\section*{Solution key: threshold and edge energy of Mg-rich pyramidal inversion domains}

\subsection*{Problem}

A model of implanted GaN:Mg is annealed at 1600 K. Hexagonal pyramidal inversion domains nucleate in it, each with a layer of Mg on its base. Three samples with dissolved Mg concentration $c_i$ give the initial nucleation rates $J_i$ per volume. The data are made for this exercise and rounded as measured data are.

\begin{center}
\begin{tabular}{ccc}
sample $i$ & $c_i$ (cm$^{-3}$) & $J_i$ (cm$^{-3}$ s$^{-1}$) \\ \hline
1 & 6 × 10¹⁹ & 5.3 × 10⁹ \\
2 & 9 × 10¹⁹ & 1.5 × 10¹³ \\
3 & 1.35 × 10²⁰ & 1.4 × 10¹⁵
\end{tabular}
\end{center}

Each rate has an independent relative standard error $\sigma_J$ = 0.10. The concentrations share one scale factor with relative standard error $\sigma_c$ = 0.05; their ratios are taken as free of error.

The following parameters are assumed and treated as free of error: the areal density of Mg on the base, $s$ = 10 nm$^{-2}$; the reference concentration $c_0$ = 2 × 10¹⁷ cm$^{-3}$; the base energy $g_b$ = 0.3 J/m$^2$; and the angle between side facet and base, $\theta$ = 47$^\circ$.

\textbf{Premises.}
\begin{itemize}
\item Mg is an ideal dilute solute at fixed temperature, nitrogen activity and Fermi level. Its chemical potential in solution exceeds that in the base layer by $\Delta\mu=k_BT\ln(c/c_0)$. The energy $g_b$ is the excess of the base without this transfer term.
\item The inverted interior has the bulk free energy of the matrix, and elastic energy is left out. The pyramid keeps its shape as it grows.
\item The effective edge energy $e>0$ per length of base edge includes the ridges, whose length is proportional to that of the base edges. All interface and edge energies are free energies at the annealing temperature.
\item The rate is $J=Kc\,\exp(-W/k_BT)$, where $W$ is the nucleation barrier and $K$ is the same for all three samples.
\end{itemize}

Find (a) the growth condition and $W$; (b) the threshold concentration $c_t$, $e$ and $K$; (c) the side-facet energy $g_s$; (d) the standard errors of these parameters.

\subsection*{(a) Growth condition and barrier}

A regular hexagon of edge $a$ has perimeter $6a$ and area $A=\tfrac{3\sqrt3}{2}a^2$. Each side facet is a triangle of base $a$ and height $\sqrt3a/(2\cos\theta)$, so the six facets have total area $A/\cos\theta$. The work of forming the pyramid is
\begin{equation}
\Delta\Omega(a)=6ea-\frac{3\sqrt3}{2}\,G a^2,\qquad
G=s\,\Delta\mu-g_b-\frac{g_s}{\cos\theta}.
\end{equation}
For $G\le0$ the work rises with $a$ at every size. For $G>0$ it has a maximum where $6e=3\sqrt3\,Ga$, beyond which growth lowers the free energy. Hence growth requires $G>0$, and
\begin{equation}
a^*=\frac{2e}{\sqrt3\,G},\qquad
W=\Delta\Omega(a^*)=\frac{2\sqrt3\,e^2}{G}.
\end{equation}
The threshold $G=0$ defines $c_t$:
\begin{equation}
\Gamma\equiv g_b+\frac{g_s}{\cos\theta}=s\,k_BT\ln\frac{c_t}{c_0},
\qquad G=s\,k_BT\ln\frac{c}{c_t}.
\end{equation}

\subsection*{(b) Inversion of the rates}

The concentrations form a geometric sequence with ratio $r=c_2/c_1=c_3/c_2$. Let $\ell=\ln r$, $u=\ln(c_1/c_t)$ and $y_i=\ln(J_i/c_i)$, with $J_i/c_i$ and $K$ expressed in s$^{-1}$. The rate law becomes
\begin{equation}
y_i=\ln K-\frac{B}{u+(i-1)\ell},\qquad
B=\frac{2\sqrt3\,e^2}{s\,(k_BT)^2}.
\end{equation}
Differences remove $K$:
\begin{equation}
d_1=y_2-y_1=\frac{B\ell}{u(u+\ell)},\qquad
d_2=y_3-y_2=\frac{B\ell}{(u+\ell)(u+2\ell)}.
\end{equation}
Their ratio removes $B$, since $d_1/d_2=1+2\ell/u$. With $D=d_1-d_2$,
\begin{equation}
u=\frac{2\ell d_2}{D},\qquad
B=\frac{2\ell\,d_1d_2(d_1+d_2)}{D^2},\qquad
\ln K=y_1+\frac{d_1(d_1+d_2)}{D}.
\end{equation}
The last relation follows from $\ln K=y_1+B/u$.

The data give $d_1$ = 7.54 and $d_2$ = 4.13. Thus $d_1>d_2>0$, as $u>0$ demands. Then $u$ = 0.982 and $B$ = 25.3, so that
\begin{equation}
c_t=c_1e^{-u},\qquad e=k_BT\sqrt{\frac{sB}{2\sqrt3}}.
\end{equation}
The inferred values are $c_t$ = 2.25 × 10¹⁹ cm$^{-3}$, $e$ = 1.18 eV/nm and $K$ = 14.2 s$^{-1}$.

The growth condition and barrier of part (a) are illustrated by the work of formation $\Delta\Omega(a)$, plotted for the three samples and for $c=c_t$. At the threshold the work rises linearly with $a$, whereas each sample has a maximum, marked by a point, that becomes lower and moves to smaller $a$ as $c$ increases. The curves are drawn for $T$ = 1600 K and $s$ = 10 nm$^{-2}$ with the inferred values of $c_t$ and $e$.

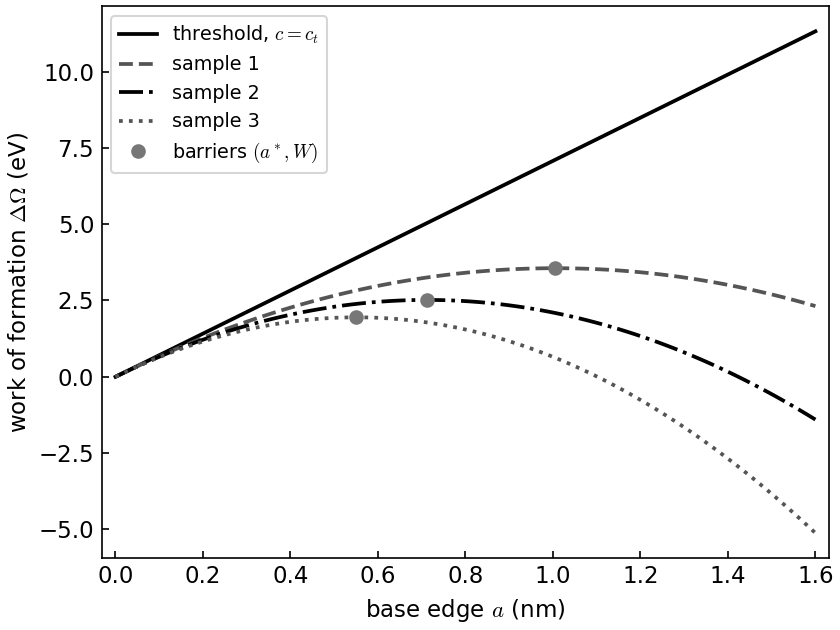

Inserted into part (a), they give for the three samples:

\begin{center}
\begin{tabular}{cccc}
sample & $G$ (J/m$^2$) & $a^*$ (nm) & $W$ (eV) \\ \hline
1 & 0.217 & 1.01 & 3.56 \\
2 & 0.306 & 0.712 & 2.52 \\
3 & 0.396 & 0.551 & 1.95
\end{tabular}
\end{center}

\subsection*{(c) Side-facet energy}

The threshold gives $\Gamma$ = 1.04 J/m$^2$. The rates depend on $g_b$, $g_s$ and $\theta$ through $\Gamma$ alone, so the assumed $g_b$ and $\theta$ are needed to isolate
\begin{equation}
g_s=(\Gamma-g_b)\cos\theta .
\end{equation}
The result is $g_s$ = 0.507 J/m$^2$.

\subsection*{(d) Standard errors}

Let $\varepsilon_i$ be the error of $\ln J_i$. To first order its standard deviation is $\sigma_J$. Because both differences contain $y_2$, their errors are correlated:
\begin{equation}
\delta d_1=\varepsilon_2-\varepsilon_1,\qquad
\delta d_2=\varepsilon_3-\varepsilon_2.
\end{equation}

\textbf{Threshold.} Differentiation of $u$ gives
\begin{equation}
\delta u=\frac{2\ell}{D^2}\left[d_2\varepsilon_1-(d_1+d_2)\varepsilon_2+d_1\varepsilon_3\right].
\end{equation}
The $\varepsilon_i$ are independent, so their contributions add in quadrature:
\begin{equation}
\sigma_u=\frac{2\ell\sigma_J}{D^2}\sqrt{d_2^2+(d_1+d_2)^2+d_1^2}.
\end{equation}
A common scale factor in the concentrations leaves $\ell$, $d_1$, $d_2$ and $u$ unchanged but multiplies $c_t$. Therefore
\begin{equation}
\frac{\sigma_{c_t}}{c_t}=\sqrt{\sigma_u^2+\sigma_c^2},\qquad
\sigma_{g_s}=s\,k_BT\cos\theta\,\frac{\sigma_{c_t}}{c_t}.
\end{equation}

\textbf{Edge energy.} Since $e\propto\sqrt B$, $\delta e/e=\tfrac12(p_1\delta d_1+p_2\delta d_2)$ with
\begin{equation}
p_1=\frac1{d_1}+\frac1{d_1+d_2}-\frac2D,\qquad
p_2=\frac1{d_2}+\frac1{d_1+d_2}+\frac2D.
\end{equation}
Collecting the coefficient of each $\varepsilon_i$ gives
\begin{equation}
\frac{\sigma_e}{e}=\frac{\sigma_J}{2}\sqrt{p_1^2+(p_1-p_2)^2+p_2^2}.
\end{equation}
The concentration scale does not enter, because the inferred $B$ depends on the concentrations only through their ratios.

\textbf{Prefactor.} The same steps applied to $\ln K$ give
\begin{equation}
\delta\ln K=\frac{2d_2^2\,\varepsilon_1-(d_1+d_2)^2\,\varepsilon_2+2d_1^2\,\varepsilon_3}{D^2}
\end{equation}
from the rates. The concentration scale enters $K$ inversely, through $J_1/c_1$, so
\begin{equation}
\sigma_{\ln K}=\sqrt{\frac{\sigma_J^2}{D^4}\left[4d_2^4+(d_1+d_2)^4+4d_1^4\right]+\sigma_c^2}.
\end{equation}

\textbf{Results for the model.}

\begin{center}
\begin{tabular}{lcc}
quantity & value & standard error \\ \hline
$c_t$ (cm$^{-3}$) & 2.25 × 10¹⁹ & 2.5 × 10¹⁸ \\
$e$ (eV/nm) & 1.18 & 0.095 \\
$g_s$ (J/m$^2$) & 0.507 & 0.017 \\
$\ln(K\cdot1\,\mathrm{s})$ & 2.66 & 1.6
\end{tabular}
\end{center}

The relative error of $e$ is 0.081, smaller than the error of $\ln K$. These data therefore fix the edge energy more closely, in relative terms, than the kinetic prefactor.